# Does the steady-state oxide thickness apply after one hour if the oxide hardly dissolves?

> I hold silicon anodically in a nearly fluoride-free electrolyte, with a constant 10 V across the oxide. Growth follows the high-field law $j=j_0\exp(\beta\,\Delta V/L)$. The electrolyte removes oxide at a rate equivalent to a current density $j_d$. Setting $j=j_d$ gives
>
> $$L_s=\frac{\beta\,\Delta V}{\ln(j_d/j_0)} .$$
>
> Dissolution is very slow here. Can I use $L_s$ for the film I have after 3600 s, starting from bare silicon? If not, how wrong is it?

**Short answer.** The formula assumes that the film has stopped changing. In the model below it has not: after 3600 s the film is 10.1 % thinner than $L_s$. The first correction is

$$\boxed{\;\delta L=v_d\,\tau\,\ln\!\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{L_s}{v_d\,\ln(j_d/j_0)}\;}$$

where $v_d$ is the dissolution rate in thickness per time.

## Where the assumption enters

Take a uniform oxide, let all the current form $\mathrm{SiO_2}$, and let dissolution be purely chemical at a constant rate. Each formula unit takes four elementary charges, so with $n$ formula units per volume the charge per oxide volume is $q=4en$. The thickness then obeys

$$q\,\frac{dL}{dt}=j_0\,e^{\beta\Delta V/L}-j_d,\qquad j_d=q\,v_d .$$

Your formula follows from setting the left side to zero. This requires $j_d>j_0$, since otherwise no positive $L_s$ exists.

The steady state is stable, because a thicker film carries a smaller field and grows more slowly. Stability alone doesn't say how long the approach takes, so we need to keep $dL/dt$.

## Keeping the time derivative

Define

$$\Lambda=\ln\frac{j_d}{j_0},\qquad w=\ln\frac{j}{j_d}.$$

The variable $w$ measures the distance from balance: it is zero in the steady state and positive while the film grows. Inverting the high-field law gives, without approximation,

$$L=\frac{\beta\,\Delta V}{\Lambda+w}=\frac{L_s}{1+w/\Lambda}.$$

The rate equation becomes $dL/dt=v_d(e^{w}-1)$. Differentiating $L$ with respect to $w$ gives

$$\frac{dL}{dw}=-\frac{L_s}{\Lambda}\,\frac{1}{(1+w/\Lambda)^2}.$$

Dividing the two and integrating from bare silicon, where $L=0$ and $w=\infty$, yields

$$\frac{t}{\tau}=\int_w^\infty\frac{dw'}{(1+w'/\Lambda)^2\,(e^{w'}-1)},\qquad \tau=\frac{L_s}{v_d\Lambda}=\frac{\beta\,\Delta V}{v_d\Lambda^2}.$$

Now take $\Lambda$ large at fixed $t/\tau$. The factor $(1+w'/\Lambda)^{-2}$ lies between $1-2w'/\Lambda$ and 1. Replacing it by 1 therefore changes the integral by at most

$$\frac{2}{\Lambda}\int_w^\infty \frac{w'\,dw'}{e^{w'}-1},$$

which is finite and vanishes as $1/\Lambda$. The infinite starting value of $w$ does no harm, because the exponential suppresses that end of the integral. At leading order,

$$\frac{t}{\tau}=-\ln\!\left(1-e^{-w}\right)
\quad\Longrightarrow\quad
w_0(t)=-\ln\!\left(1-e^{-t/\tau}\right).$$

Expanding $L=L_s/(1+w/\Lambda)$ to first order gives $\delta L=L-L_s=-L_s w_0/\Lambda$. Since $L_s/\Lambda=v_d\tau$, this is the boxed result.

Two limits show what it contains:

- **Late, $t\gg\tau$:** $\delta L\to-v_d\tau\,e^{-t/\tau}$. The film relaxes exponentially with time constant $\tau$.
- **Early, $t\ll\tau$:** $\delta L\to-v_d\tau\ln(\tau/t)$. The deficit shrinks only logarithmically with time.

The first-order formula also overestimates the deficit, for two reasons. The omitted factor is below 1, so the true $w$ at a given time is smaller than $w_0$. In addition, the true fractional deficit is $w/(\Lambda+w)$, which is smaller than $w/\Lambda$.

## How large it is in your electrolyte

No material data enter here. I use a model oxide with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| $\beta$ | 30 nm/V |
| $j_0$ | 10⁻¹⁶ A/cm² |
| $n$ | 2 × 10²² cm⁻³ |
| $v_d$ | 2 × 10⁻⁵ nm/s |

The dissolution-equivalent current density is $j_d=$ 2.56 × 10⁻⁸ A/cm², which gives $\Lambda=$ 19.4. The steady thickness and relaxation time are then

- $L_s=$ 15.5 nm,
- $\tau=$ 4.00 × 10⁴ s.

Your anodisation time is shorter than $\tau$. At 3600 s the results are:

| Treatment | Thickness (nm) | Deficit relative to $L_s$ (%) |
|---|---:|---:|
| Steady formula | 15.5 | 0 |
| With first correction | 13.5 | 12.7 |
| Full integral, solved numerically | 13.9 | 10.1 |

The first correction has the right sign and, as shown above, overshoots the full result.

The current is much further from balance than the thickness is. From the full integral, $j/j_d=e^w=$ 8.78 at this time. The thickness contains only the logarithm of that ratio, divided by $\Lambda+w$, so a large current imbalance becomes a modest thickness error.

How long should you wait? Setting $w_0/\Lambda=f$ in the first-order result gives

$$t_f=-\tau\ln\!\left(1-e^{-f\Lambda}\right).$$

For $f=$ 1 %, this is 6.95 × 10⁴ s. Because the first-order formula overestimates the deficit, the model film is within that tolerance from $t_f$ onward.

How long must the film grow before its deficit falls to a given value? The plot shows this time for the model oxide at 10 V and $v_d=$ 2 × 10⁻⁵ nm/s, with the other parameters as in the table, from the full integral and from the first correction. The first correction always asks for the longer time, and the horizontal line at 3600 s meets the two curves at deficits of 10.1 % (full integral) and 12.7 % (first correction).

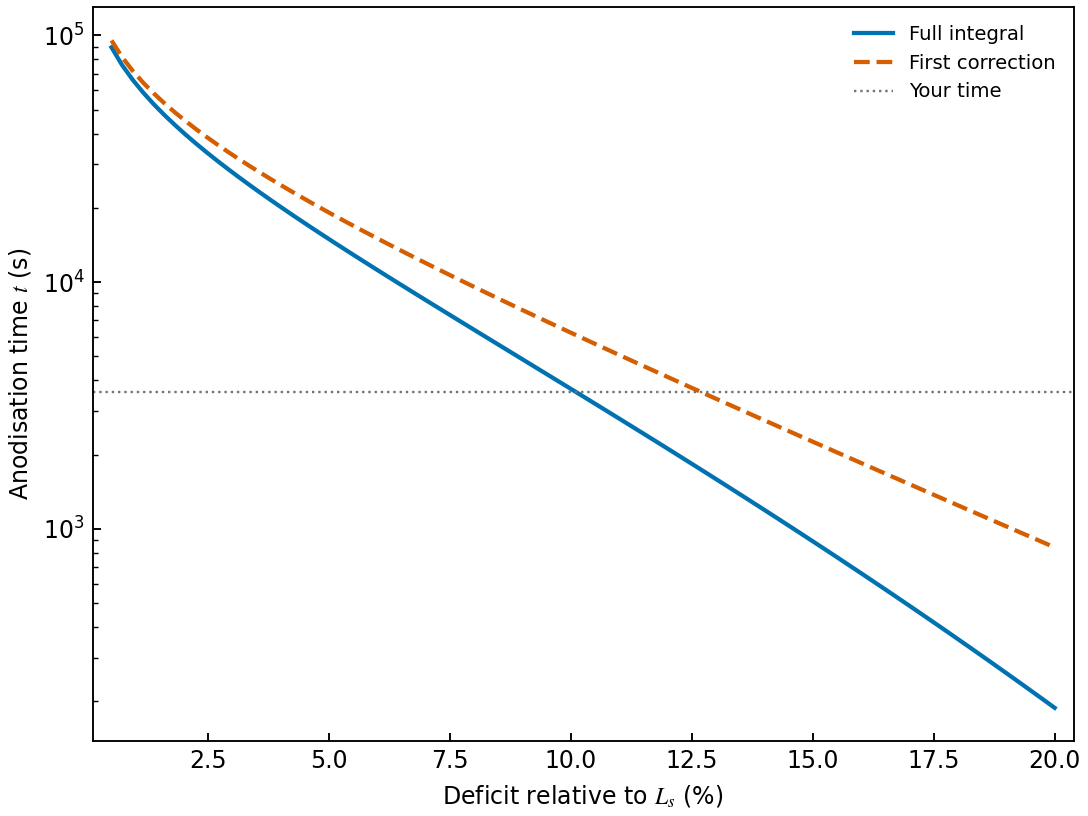

## Why slow dissolution makes it matter

At fixed voltage, $\tau\propto 1/(v_d\Lambda^2)$. Lowering $v_d$ also lowers $\Lambda$, so both changes lengthen $\tau$. At a fixed time, $w_0$ rises while $\Lambda$ falls, and the fractional correction $w_0/\Lambda$ grows.

For comparison, assume a dissolution rate 1000 times larger, with the other parameters unchanged. Then $\tau$ is 21.7 s, and your anodisation lasts 166 relaxation times. In that electrolyte the steady formula applies to your film within this model; in the slow one, the elapsed time must enter too.

The voltage dependence changes as well. $L_s$ is linear in $\Delta V$, but $\tau$ is also proportional to $\Delta V$. At a fixed time, a higher voltage therefore leaves the film a larger fraction short of its steady thickness, and the measured thickness rises less than linearly with voltage.